# Superlinear convergence of waveform relaxation on a finite window

Waveform relaxation divides a circuit into blocks and integrates each block over a whole time window, taking the waveforms of the other blocks from the previous pass. One pass over all blocks is a *sweep*. This page proves that the error after $k$ sweeps is bounded by a constant times $(KT)^k/k!$, where $T$ is the length of the window and $K$ measures the dependence on the old waveforms. It then applies the bound to an RC supply grid.

## Premises and notation

The circuit has $n$ node variables, collected in the vector $x(t)$, which obey

$$\dot x=F(x,t),\qquad x(0)=x_{\mathrm{in}},\qquad 0\le t\le T<\infty. \tag{1}$$

Vectors are measured in the maximum norm $\|x\|=\max_i|x_i|$. The induced matrix norm is the largest row sum of absolute values.

**P1. Splitting.** A continuous function $f(u,v,t)$ satisfies $f(x,x,t)=F(x,t)$. Its first argument is the new waveform and its second the old one. In the block Jacobi splitting, $f_i$ is $F_i$ evaluated with $u$ for the nodes in the block of node $i$ and with $v$ for all other nodes.

**P2. Lipschitz conditions.** There are constants $L\ge0$ and $K>0$, both inverse times, such that for all vectors $u,\tilde u,v,\tilde v$ and all $t$ in the window

$$\|f(u,v,t)-f(\tilde u,\tilde v,t)\|\le L\|u-\tilde u\|+K\|v-\tilde v\|.$$

**P3. Iteration.** The starting guess $x^{(0)}(t)$ is any continuous waveform. For $k\ge1$, sweep $k$ solves

$$\dot x^{(k)}=f\big(x^{(k)},x^{(k-1)},t\big),\qquad x^{(k)}(0)=x_{\mathrm{in}}, \tag{2}$$

without time-discretisation error.

By P1 and P2, $F$ is globally Lipschitz with constant $L+K$, and the right side of (2) is globally Lipschitz in the unknown $x^{(k)}$ with constant $L$. The Picard–Lindelöf theorem therefore gives (1), and each sweep in turn, a unique continuously differentiable solution on the whole window.

We define the error vector, its norm and its maximum over the window:

$$\Delta_k(t)=x(t)-x^{(k)}(t),\qquad \varepsilon_k(t)=\|\Delta_k(t)\|,\qquad E_k=\max_{0\le t\le T}\varepsilon_k(t).$$

The initial error $E_0$ is finite because $\varepsilon_0$ is continuous on a closed, bounded interval. We take $E_0>0$.

## Step 1: an integral inequality for the error

By P1, the solution of (1) satisfies $\dot x=f(x,x,t)$. Subtract (2) and integrate from $0$ to $t$. Both waveforms start at $x_{\mathrm{in}}$, so $\Delta_k(0)=0$ for $k\ge1$, and

$$\Delta_k(t)=\int_0^t\Big[f(x,x,s)-f\big(x^{(k)},x^{(k-1)},s\big)\Big]\,ds.$$

The norm of an integral is at most the integral of the norm. Applying P2 to the integrand gives

$$\varepsilon_k(t)\le L\int_0^t\varepsilon_k(s)\,ds+K\int_0^t\varepsilon_{k-1}(s)\,ds. \tag{3}$$

## Step 2: removing the new error from the right side

Call the right side of (3) $w(t)$. It is continuously differentiable, with $w(0)=0$ and $\varepsilon_k\le w$. Since $L\ge0$,

$$\dot w=L\varepsilon_k+K\varepsilon_{k-1}\le Lw+K\varepsilon_{k-1}.$$

Multiplying by the positive factor $e^{-Lt}$ turns this into

$$\frac{d}{dt}\big(e^{-Lt}w\big)\le Ke^{-Lt}\varepsilon_{k-1}(t).$$

Integrate from $0$ to $t$, multiply by $e^{Lt}$ and use $\varepsilon_k\le w$ once more:

$$\varepsilon_k(t)\le K\int_0^t e^{L(t-s)}\,\varepsilon_{k-1}(s)\,ds. \tag{4}$$

The error at time $t$ is thus bounded by a weighted integral of the previous sweep's error up to that time.

## Step 3: chaining the sweeps

Write the convolution of two functions as $(\phi*\psi)(t)=\int_0^t\phi(t-s)\psi(s)\,ds$. For any real rate $\lambda$ and $k\ge1$, define the non-negative kernels

$$h_k(t)=\frac{K^k\,t^{k-1}}{(k-1)!}\,e^{\lambda t}.$$

Inequality (4) then reads $\varepsilon_k\le h_1*\varepsilon_{k-1}$ with $\lambda=L$. In the convolution of $h_1$ with $h_k$, the exponentials combine into $e^{\lambda(t-s)}e^{\lambda s}=e^{\lambda t}$, which leaves the integral:

$$(h_1*h_k)(t)=\frac{K^{k+1}e^{\lambda t}}{(k-1)!}\int_0^t s^{k-1}\,ds=\frac{K^{k+1}t^k}{k!}\,e^{\lambda t}=h_{k+1}(t). \tag{5}$$

Each sweep adds one integration of a power of time, and these integrations build up the factorial.

We now show by induction that $\varepsilon_k\le h_k*\varepsilon_0$. For $k=1$ this is the one-sweep inequality. Suppose it holds for $k$. Convolution with a non-negative kernel preserves inequalities, and convolution is associative by Fubini's theorem, so

$$\varepsilon_{k+1}\le h_1*\varepsilon_k\le h_1*(h_k*\varepsilon_0)=h_{k+1}*\varepsilon_0.$$

Finally, replace $\varepsilon_0$ by its maximum $E_0$. The remaining integral of $h_k$ from $0$ to $t$ is largest at $t=T$, which gives

$$\frac{E_k}{E_0}\le B_k(\lambda),\qquad B_k(\lambda)=\frac{K^k}{(k-1)!}\int_0^T s^{k-1}e^{\lambda s}\,ds. \tag{6}$$

This step holds for any real $\lambda$ for which the one-sweep inequality $\varepsilon_k\le h_1*\varepsilon_{k-1}$ holds.

## Step 4: the factorial bound

Set $\lambda=L$. On the window $e^{Ls}\le e^{LT}$, and the integral of $s^{k-1}$ is $T^k/k$. Also $e^{LT}\le e^{kLT}$ for $k\ge1$. Under P1–P3, therefore, for every $k\ge1$,

$$\boxed{\;\frac{E_k}{E_0}\le B_k(L)\le e^{LT}\,\frac{(KT)^k}{k!}\le\frac{\big(KTe^{LT}\big)^k}{k!}\;} \tag{7}$$

The last bound exceeds the one before it by the factor $e^{(k-1)LT}$.

**The first bound is attained.** Take the scalar splitting $f=Lu+Kv$ with $x_{\mathrm{in}}=0$, so that $x=0$, and start from the constant guess $x^{(0)}=-E_0$. Then $\dot\Delta_k=L\Delta_k+K\Delta_{k-1}$, whose solution is $\Delta_k=h_1*\Delta_{k-1}$. By (5), $E_k=E_0B_k(L)$. No smaller bound follows from P1–P3.

**Convergence is superlinear.** We use this word in the root sense, meaning $E_k^{1/k}\to0$. The exponential series gives $e^k\ge k^k/k!$, that is, $k!\ge(k/e)^k$. Inserting this in (7),

$$E_k^{1/k}\le\big(E_0e^{LT}\big)^{1/k}\,\frac{eKT}{k}\longrightarrow0\qquad(k\to\infty).$$

The iterates thus converge uniformly on every finite window, whatever the size of $KT$, and $E_k$ eventually falls below $q^k$ for any $q>0$.

**The product $KT$ sets where the factorial bound starts to fall.** From sweep $k$ to sweep $k+1$, the bound $e^{LT}(KT)^k/k!$ is multiplied by $KT/(k+1)$. It decreases once $k+1>KT$.

## Step 5: linear blocks with damping

Now add the premise that the splitting is linear, with constant matrices $M$ and $N$:

$$f(u,v,t)=-Mu+Nv+b(t).$$

P2 holds with $L=\|M\|$ and $K=\|N\|$. The error obeys $\dot\Delta_k=-M\Delta_k+N\Delta_{k-1}$, and variation of constants gives

$$\Delta_k(t)=\int_0^t e^{-M(t-s)}N\,\Delta_{k-1}(s)\,ds. \tag{8}$$

To bound the matrix exponential, define the logarithmic norm of $-M$,

$$\mu=\max_i\Big(-M_{ii}+\sum_{j\ne i}|M_{ij}|\Big)\le L.$$

Let $I$ be the identity matrix. For a step $\eta>0$ small enough that every $1-\eta M_{ii}$ is non-negative, the row sums give $\|I-\eta M\|=1+\eta\mu$. Since $e^{-Mt}$ is the limit of $(I-tM/m)^m$ as $m\to\infty$, and the norm of a product is at most the product of the norms,

$$\|e^{-Mt}\|\le\lim_{m\to\infty}\Big(1+\frac{\mu t}{m}\Big)^m=e^{\mu t}\qquad(t\ge0).$$

Taking norms in (8) therefore reproduces (4) with $\mu$ in place of $L$, and (6) holds with $\lambda=\mu$. For $\mu<0$, substitute $y=|\mu|s$ in (6) to evaluate the bound, and use $e^{\mu s}\le1$ to estimate it:

$$\frac{E_k}{E_0}\le B_k(\mu)=\Big(\frac{K}{|\mu|}\Big)^kP\big(k,|\mu|T\big)\le\frac{(KT)^k}{k!}. \tag{9}$$

Here $P$ is the regularised lower incomplete gamma function,

$$P(k,z)=\frac{1}{(k-1)!}\int_0^z y^{k-1}e^{-y}\,dy,$$

which rises from $0$ to $1$ as $z$ goes from $0$ to infinity. For damped blocks, the factor $e^{LT}$ has dropped out.

## Illustration: an RC supply grid in four blocks

### Model

Take a model grid of $4\times4$ nodes with periodic boundaries, divided into four blocks of $2\times2$ nodes. Its parameters are all assumed, and the results below belong to this model:

- a resistance $R$ = 10 Ω between neighbouring nodes;
- a resistance $R_s$ = 20 Ω from each node to an ideal supply;
- a capacitance $C$ = 100 pF from each node to ground;
- a load current $I_L$ = 5 mA drawn from each node from $t=0$ on.

The window is $T$ = 1 ns. Let $x_i$ be the droop of node $i$, the supply voltage minus the node voltage, with $x_i(0)=0$. Kirchhoff's current law, with a sum over the four neighbours $j$, reads

$$C\dot x_i=-\frac{x_i}{R_s}+\sum_j\frac{x_j-x_i}{R}+I_L.$$

Put $\gamma=1/(RC)$ and $a=1/(R_sC)$, and let $\mathbf 1$ be the vector of ones. The block Jacobi splitting is

$$M=(4\gamma+a)I-\gamma A_{\mathrm{in}},\qquad N=\gamma A_{\mathrm{out}},\qquad b=\frac{I_L}{C}\mathbf 1,$$

where $A_{\mathrm{in}}$ and $A_{\mathrm{out}}$ are the adjacency matrices of the links within and between blocks. Each node has two neighbours inside its block and two outside, so the row sums give

- $L=6\gamma+a$ = 6.50 ns⁻¹,
- $K=2\gamma$ = 2 ns⁻¹,
- $\mu=-(2\gamma+a)$ = −2.50 ns⁻¹.

### The error in closed form

Because $-M\mathbf 1=\mu\mathbf 1$, $N\mathbf 1=K\mathbf 1$ and $\mu+K=-a$, the solution is the same at all nodes:

$$x(t)=x_\infty\big(1-e^{-at}\big)\mathbf 1,\qquad x_\infty=I_LR_s.$$

Start from the guess of no droop, $x^{(0)}=0$. Then $\Delta_0=d_0(t)\mathbf 1$ with $d_0=x_\infty(1-e^{-at})$. The final droop $x_\infty$ is 100 mV, and the initial error $E_0=d_0(T)$ is 39.3 mV.

By (8), each later error has the form $\Delta_k=d_k(t)\mathbf 1$, with $d_k=h_1*d_{k-1}$ and $\lambda=\mu=-(K+a)$. Equation (5) gives $d_k=h_k*d_0$. Integrating the two terms of $d_0$ separately,

$$d_k(t)=x_\infty\Big[\Big(\frac{K}{K+a}\Big)^kP\big(k,(K+a)t\big)-e^{-at}P(k,Kt)\Big]. \tag{10}$$

On differentiation the terms from the two $P$ functions cancel, leaving $\dot d_k=x_\infty a\,e^{-at}P(k,Kt)\ge0$. The largest error therefore lies at the end of the window, and $E_k=d_k(T)$.

### Error and bounds

| Sweep $k$ | $E_k/E_0$ from (10) | $B_k(\mu)$ from (9) | $e^{LT}(KT)^k/k!$ | $(KTe^{LT})^k/k!$ |
|---|---|---|---|---|
| 1 | 0.533 | 0.734 | 1330 | 1330 |
| 2 | 0.244 | 0.456 | 1330 | 8.85 × 10⁵ |
| 4 | 0.0321 | 0.0993 | 443 | 1.30 × 10¹¹ |
| 8 | 1.20 × 10⁻⁴ | 7.12 × 10⁻⁴ | 4.22 | 2.43 × 10²⁰ |
| 12 | 9.68 × 10⁻⁸ | 8.66 × 10⁻⁷ | 0.00569 | 6.41 × 10²⁸ |

The first sweep multiplies the error by 0.533, and the twelfth by the smaller factor 0.150.

For a target $E_k/E_0$ below 0.001, the iteration needs 7 sweeps. The damped bound (9) guarantees the target after 8 sweeps. The last two bounds in (7), which contain $e^{LT}$ = 665, guarantee it after 13 and 3618 sweeps respectively.

The same grid shows that the finite window is needed. As $T\to\infty$, equation (10) gives $E_k/E_0\to[K/(K+a)]^k$. On the unbounded window the convergence is geometric, with the fixed factor 0.800 per sweep, and the same target takes 31 sweeps.

The sweep number $k$ is treated as continuous in the plot, which compares the grid's relative error on the window $T$ = 1 ns with two of its bounds and with the error on the unbounded window. On the logarithmic scale the geometric convergence for $T\to\infty$ is a straight line, while the error on the finite window bends ever more steeply downward. The damped bound $B_k(\mu)$ follows this error and meets the target one sweep later, whereas $e^{LT}(KT)^k/k!$ lies more than three orders of magnitude above the error throughout.

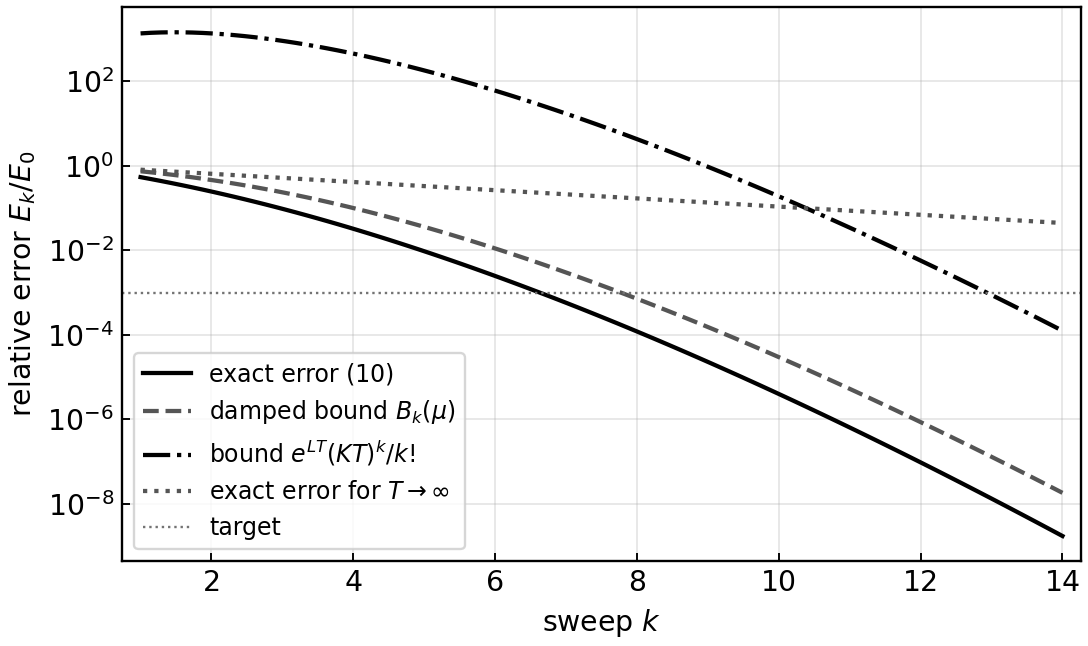

